## Hard-cube trapping probability at finite surface temperature

A molecule striking a surface is trapped when the first impact leaves it with too little outward normal velocity to leave the attractive well. In the hard-cube model this velocity depends on the thermal motion of the surface at impact. The trapping probability is therefore an integral over the surface velocities that meet the molecule, each weighted by how often it takes part in a collision.

### Premises and conventions

1. The molecule is a structureless particle of mass $m$. The surface is a cube of mass $M$ with a smooth, flat face that moves along the surface normal. The mass ratio is $\mu=m/M$, with $0<\mu<1$.
2. The attraction is a square well of depth $D$, fixed in the laboratory frame. Its edge lies in front of the cube, and no force acts on the molecule between the edge and the face.
3. Molecule and cube collide elastically and instantaneously. During the impact no other force acts on the cube.
4. Before the impact the cube velocity $V$ has the one-dimensional Maxwell distribution at the surface temperature $T_s$ and is independent of the position of the molecule.
5. The first impact decides the outcome. A molecule is counted as trapped if its outward normal velocity after this impact is smaller than the escape speed. Molecules that still move inward after the impact are included in this count.

Velocities along the normal are positive when they point away from the surface. The smooth face exerts no tangential force, so the tangential velocity is conserved and the normal motion can be treated alone.

### Speed inside the well

Let $v_n$ be the magnitude of the incident normal velocity outside the well, and let $E_n=mv_n^2/2$. For total speed $v_i$ and angle of incidence $\theta$ from the normal, $v_n=v_i\cos\theta$. Crossing the edge of the well converts the potential energy $D$ into normal kinetic energy:

$$
\frac{1}{2}mu^2=\frac{1}{2}mv_n^2+D .
$$

With the definition

$$
w=\sqrt{\frac{2D}{m}},
$$

the normal speed inside the well is

$$
u=\sqrt{v_n^2+w^2}.
$$

The molecule thus approaches the cube with velocity $-u$. After the impact its velocity is $v'$. To cross the edge outward it needs $v'>0$ and $mv'^2/2>D$, which together mean $v'>w$. The speed $w$ is therefore the escape speed.

### The impact and the critical cube velocity

Let $V'$ be the cube velocity after the impact. Conservation of momentum and of energy, each divided by $M$ and rearranged, reads

$$
\mu(v'+u)=V-V',\qquad \mu(v'^2-u^2)=V^2-V'^2 .
$$

An impact changes the velocities, so $v'+u\neq0$. Dividing the second equation by the first gives

$$
v'-u=V+V' .
$$

Adding this to the momentum equation eliminates $V'$:

$$
V=\frac{(1+\mu)v'-(1-\mu)u}{2},
$$

and hence

$$
v'=\frac{1-\mu}{1+\mu}\,u+\frac{2}{1+\mu}\,V.
$$

The outgoing velocity increases with $V$. The condition $v'<w$ becomes

$$
V<V_c,\qquad V_c=\frac{(1+\mu)w-(1-\mu)u}{2}.
$$

A collision requires a positive approach speed, $u+V>0$. The critical velocity lies inside this permitted range, because

$$
V_c+u=\frac{(1+\mu)(w+u)}{2}>0 .
$$

Trapping therefore corresponds to the interval $-u<V<V_c$.

### Which cube velocities take part in collisions

The Maxwell distribution of the cube velocity is

$$
f(V)=\frac{a}{\sqrt{\pi}}\,e^{-(aV)^2},\qquad a=\sqrt{\frac{M}{2k_BT_s}} .
$$

The quantity $1/a=\sqrt{2k_BT_s/M}$ is taken as the thermal speed of the cube.

Let the molecules approaching inside the well have number density $n$, and let the face have area $A$. During a short time $dt$, a face with velocity $V$ meets the molecules that lie within a distance $(u+V)\,dt$ of it. By premise 4, the collision rate with cube velocities between $V$ and $V+dV$ is

$$
dR=nA\,(u+V)f(V)\,dV,\qquad V>-u,
$$

and it vanishes for $V\le -u$. The velocity distribution at impact is therefore proportional to the Maxwell distribution multiplied by the relative speed. Dividing the rate of trapping collisions by the rate of all collisions gives

$$
P_{\mathrm{coll}}=
\frac{\displaystyle\int_{-u}^{V_c}(u+V)f(V)\,dV}
{\displaystyle\int_{-u}^{\infty}(u+V)f(V)\,dV}.
$$

### Evaluation of the integrals

Introduce the dimensionless quantities

$$
y=aV,\qquad s=au,\qquad x=aV_c .
$$

After division of numerator and denominator by $u$, both contain the same integrand:

$$
g(y)=\frac{1}{\sqrt{\pi}}\left(1+\frac{y}{s}\right)e^{-y^2}.
$$

First extend the lower limit to $-\infty$. The two parts of the integrand give

$$
\frac{1}{\sqrt{\pi}}\int_{-\infty}^{x}e^{-y^2}dy=\frac{1+\operatorname{erf}(x)}{2},
$$

$$
\frac{1}{\sqrt{\pi}\,s}\int_{-\infty}^{x}y\,e^{-y^2}dy=-\frac{e^{-x^2}}{2\sqrt{\pi}\,s}.
$$

Their sum is denoted by $P$:

$$
P=\int_{-\infty}^{x}g(y)\,dy=\frac{1+\operatorname{erf}(x)}{2}-\frac{e^{-x^2}}{2\sqrt{\pi}\,s}.
$$

The extension added the range $y<-s$, where $g$ is negative. Define the positive quantity

$$
\varepsilon=-\int_{-\infty}^{-s}g(y)\,dy
=\frac{e^{-s^2}}{2\sqrt{\pi}\,s}-\frac{\operatorname{erfc}(s)}{2}.
$$

Removing the added range gives $P+\varepsilon$ for the numerator. For the denominator, the integral of $g$ over the whole line is 1, so removal of the same range gives $1+\varepsilon$. Thus

$$
P_{\mathrm{coll}}=\frac{P+\varepsilon}{1+\varepsilon}.
$$

This expression holds for every positive $s$ under the stated premises.

### Fast molecules

To bound $\varepsilon$, substitute $y=-(s+t)$ with $t>0$ in its defining integral:

$$
\varepsilon=\frac{e^{-s^2}}{\sqrt{\pi}\,s}\int_0^\infty t\,e^{-2st-t^2}\,dt .
$$

Since $e^{-t^2}<1$ for $t>0$,

$$
\varepsilon<\frac{e^{-s^2}}{\sqrt{\pi}\,s}\int_0^\infty t\,e^{-2st}\,dt
=\frac{e^{-s^2}}{4\sqrt{\pi}\,s^3}.
$$

The difference between the two probabilities is

$$
P_{\mathrm{coll}}-P=\frac{\varepsilon(1-P)}{1+\varepsilon}.
$$

The numerator integral $P+\varepsilon$ lies between 0 and $1+\varepsilon$, since it covers part of the range of the denominator and $g$ is nonnegative there. Hence $-\varepsilon\le P\le1$, and the difference satisfies

$$
0\le P_{\mathrm{coll}}-P\le\varepsilon .
$$

When $u$ is well above the cube thermal speed, $s=au\gg1$. The bound on $\varepsilon$ tends to zero faster than any power of $1/s$, and the trapping probability becomes

$$
\boxed{
P=\frac{1+\operatorname{erf}(aV_c)}{2}
-\frac{e^{-a^2V_c^2}}{2\sqrt{\pi}\,a u}}
$$

with

$$
V_c=\frac{(1+\mu)w-(1-\mu)u}{2},\qquad
w=\sqrt{\frac{2D}{m}},\qquad
a=\sqrt{\frac{M}{2k_BT_s}} .
$$

The first term is the fraction of the Maxwell distribution below $V_c$. The second term comes from the relative-speed weight. It lowers $P$ because cubes moving outward collide more often, and these cubes give the molecule a larger outgoing velocity.

### The same result from the outgoing velocities

The probability can also be written as an integral over $v'$. The impact equation gives

$$
V=\frac{(1+\mu)v'-(1-\mu)u}{2},\qquad dV=\frac{1+\mu}{2}\,dv',
$$

$$
u+V=\frac{(1+\mu)(u+v')}{2}.
$$

With $z=v'/u$, the normalized distribution of outgoing velocities is

$$
p(z)=\frac{s(1+\mu)^2(1+z)}{4\sqrt{\pi}\,(1+\varepsilon)}
\exp\left\{-\frac{s^2}{4}\left[(1+\mu)z-(1-\mu)\right]^2\right\},
\qquad z>-1 .
$$

Integrating $p(z)$ from $-1$ to $w/u$ gives $P_{\mathrm{coll}}$. The trapped molecules are the part of the outgoing distribution below the escape speed.

The share counted as trapped while still moving inward follows in the same way. The boundary $v'=0$ corresponds to $V=-(1-\mu)u/2$. Replacing $V_c$ by this velocity in the expression for $P$ gives

$$
F=\frac{1}{2}\operatorname{erfc}(\kappa s)-\frac{e^{-(\kappa s)^2}}{2\sqrt{\pi}\,s},
\qquad \kappa=\frac{1-\mu}{2}.
$$

The corresponding share of all collisions is $(F+\varepsilon)/(1+\varepsilon)$, which differs from $F$ by at most $\varepsilon$.

### Cold surface and threshold

At fixed $u$, the limit $T_s\to0$ means $a\to\infty$. The second term of $P$ vanishes, while the error function tends to $1$ for $V_c>0$ and to $-1$ for $V_c<0$. The trapping probability becomes a step from 1 to 0 at $V_c=0$, or

$$
u=\frac{1+\mu}{1-\mu}\,w .
$$

Since $E_n=m(u^2-w^2)/2$, the threshold energy is

$$
E_c=D\left[\left(\frac{1+\mu}{1-\mu}\right)^2-1\right]
=\frac{4\mu D}{(1-\mu)^2}.
$$

At this energy and finite temperature, the boxed result gives

$$
P(E_c)=\frac{1}{2}-\frac{1}{2\sqrt{\pi}\,a u}.
$$

The relative-speed weight thus places the threshold value below $1/2$.

For $E_n\to0$, the speed inside the well tends to $w$ and $V_c$ tends to $\mu w$. The argument of the error function is then the finite number $a\mu w$, so $P<1$. At finite surface temperature, part of the molecules that arrive with vanishing normal energy therefore escape after the first impact.

### Direction of the temperature dependence

At fixed $u$ and $V_c$, differentiation of $P$ with respect to $a$ gives

$$
\frac{\partial P}{\partial a}
=\frac{e^{-a^2V_c^2}}{\sqrt{\pi}\,u}
\left(V_c^2+uV_c+\frac{1}{2a^2}\right),
\qquad \frac{1}{2a^2}=\frac{k_BT_s}{M}.
$$

Because $a$ decreases as $T_s$ rises, $P$ falls with temperature when the bracket is positive and rises when it is negative. For $u^2>4k_BT_s/M$, the bracket has the real zeros

$$
V_\pm=\frac{-u\pm\sqrt{u^2-4k_BT_s/M}}{2}.
$$

The definition of $V_c$ gives $V_c>-(1-\mu)u/2>-u/2$, whereas $V_-<-u/2$. The sign therefore changes at $V_+$:

- for $V_c>V_+$, heating the surface lowers $P$;
- for $V_c<V_+$, heating the surface raises $P$.

Since $V_+<0$, heating lowers $P$ at every incident energy up to and including the cold-surface threshold. The sign reverses at the higher energy where $V_c$ falls below $V_+$.

### Numerical illustration: a model of CH₄ on iridium

Take a molecule with the mass of CH₄, 16.043 amu, and assume that the cube has the mass of one Ir atom, 192.217 amu. The well depth is an assumed 200 meV. The results below belong to this model of CH₄ on iridium.

The mass ratio is $\mu=$ 0.0835, and the escape speed is $w=$ 1550 m/s. The cold-surface threshold is $E_c=$ 79.5 meV.

Consider first a normal incident energy of 100 meV and a surface at 300 K. The intermediate values are

- speed inside the well: $u=$ 1900 m/s;
- thermal speed of the cube: $1/a=$ 161 m/s;
- critical cube velocity: $V_c=$ −30.3 m/s;
- dimensionless arguments: $au=$ 11.8 and $aV_c=$ −0.188.

The first term of the boxed result is 0.395, and the term to be subtracted is 0.0231. Their difference is $P=$ 0.372.

The same calculation for a second energy and a second temperature completes the following table.

| Normal incident energy | $P$ at 300 K | $P$ at 600 K | $P$ for $T_s\to0$ |
|---|---|---|---|
| 50 meV | 0.631 | 0.576 | 1 |
| 100 meV | 0.372 | 0.392 | 0 |

The lower energy lies below $E_c$ and has $V_c>0$, so heating reduces trapping. At the higher energy, $V_c$ lies below $V_+=$ −13.8 m/s, evaluated at 600 K. Since $V_+$ decreases with rising temperature, $V_c$ must be compared with $V_+$ at the lower temperatures too: there $V_+$ is larger, so $V_c<V_+$ holds throughout the interval from 300 K to 600 K, and heating increases trapping.

Trapping at 300 K is compared with trapping at 600 K in the plot of $P$ against normal incident energy, with the masses of the model and the well depth of 200 meV held fixed. The hotter surface gives the more gradual decrease, and the two curves cross slightly above $E_c$, so heating lowers $P$ before the crossing and raises it beyond. The vertical line marks $E_c$, where the limit $T_s\to0$ would drop abruptly from 1 to 0.

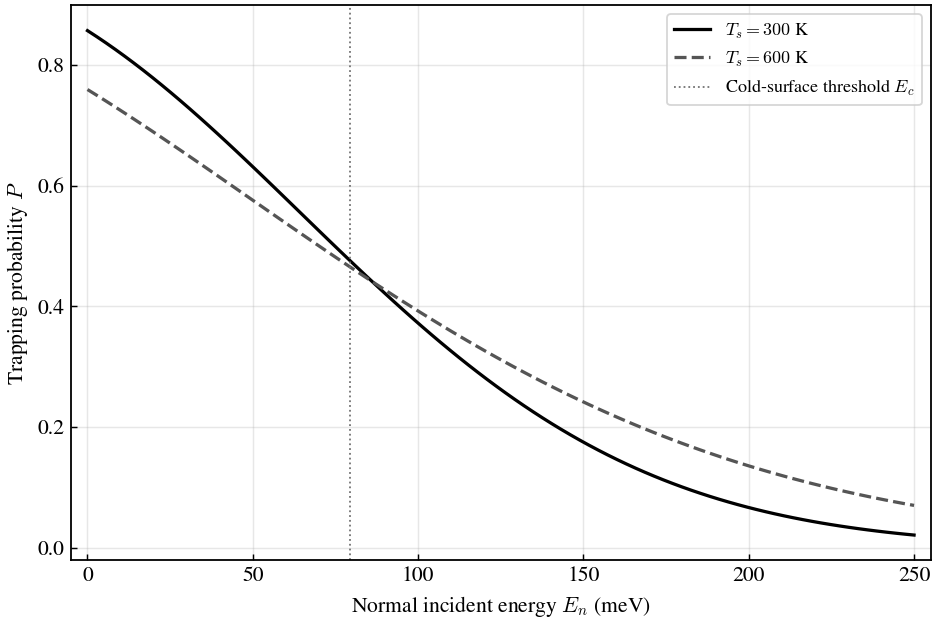

The smallest value of $au$ in the table is 7.61. The bound on $\varepsilon$ is largest there and equals 2.21 × 10⁻²⁹, which limits the error from using $P$ in place of $P_{\mathrm{coll}}$. The largest value of $F$ among the four conditions is 2.12 × 10⁻⁷; this is the share of collisions, within the same bound, that leave the molecule moving inward.